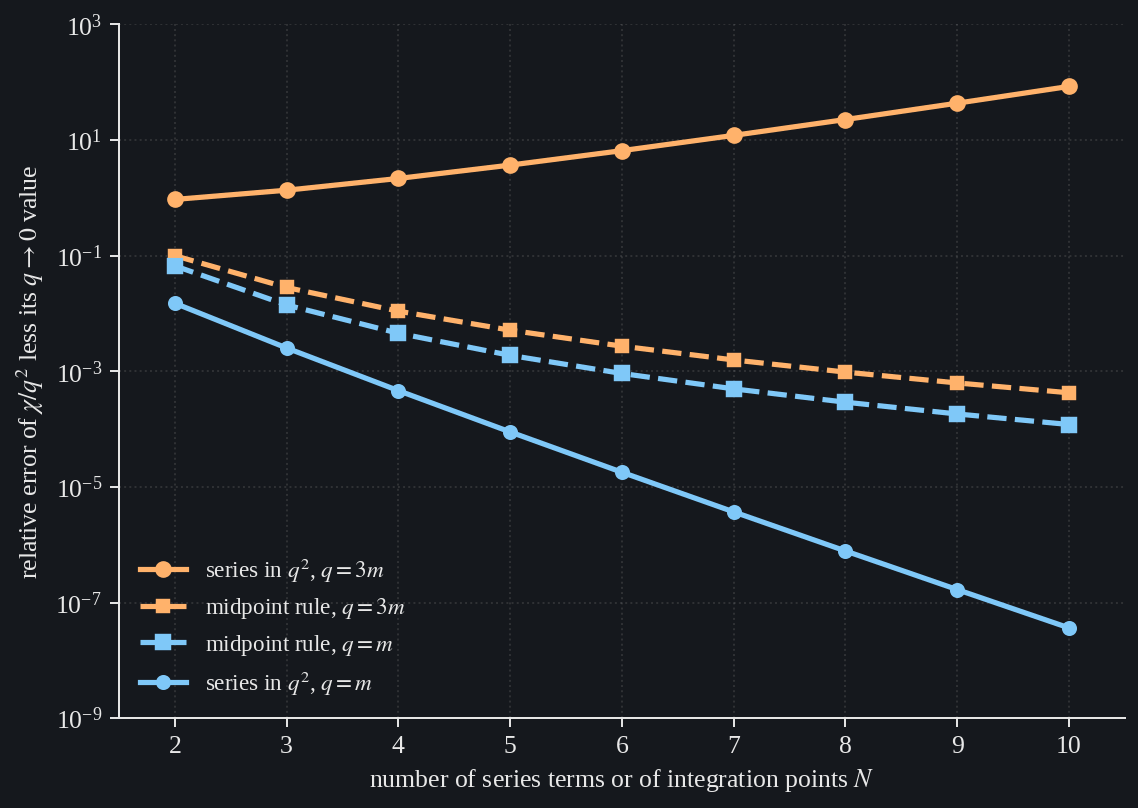

**Prediction: double the lepton mass and keep both momenta $q$ fixed.** The orange curves then belong to $q=1.5m$ and the blue ones to $q=0.5m$, with $m$ the new mass.

Let $\chi$ be the lowest-order response of the one-lepton vacuum to a static potential of momentum $q$. The quantity approximated is $\chi/q^2$ less its $q\to0$ value, which is proportional to the integral over $u$ from 0 to 1 of $u(1-u)\ln[1+(q^2/m^2)\,u(1-u)]$. One can expand the logarithm in $q^2$ or sample the integrand at $N$ midpoints.

Start with the last two orange circles and read the factor by which the tenth term multiplies the error. Doubling the mass divides $q^2/m^2$ by four, and each further order of the series carries one more power of it. The new factor is therefore close to a quarter of the one you read. That is below one, so **the rising orange line should become a falling one**. The general condition is $q<2m$, because $u(1-u)$ never exceeds $1/4$.

The solid blue line should steepen by the same factor of four per term. At $N=10$ it should lie about six decades lower, far below the present frame.

The dashed lines should move much less. Midpoint errors here fall roughly as $N^{-4}$, a power set by the ends of the integration range, and the mass mainly changes the prefactor. The new orange dashed line should run between the two dashed lines now drawn.

The choice of method would then change:

- **At the smaller momentum**, the series stays best, by a wider margin.
- **At the larger momentum**, the midpoint rule now wins at every $N$ drawn. After the change it should keep a modest lead from $N=3$ to $8$, and the series should overtake it at $N=9$, where both errors are near $2\times10^{-4}$.
- **For any momentum above $2m$**, the midpoint rule remains the safe choice, since extra series terms eventually make the result worse.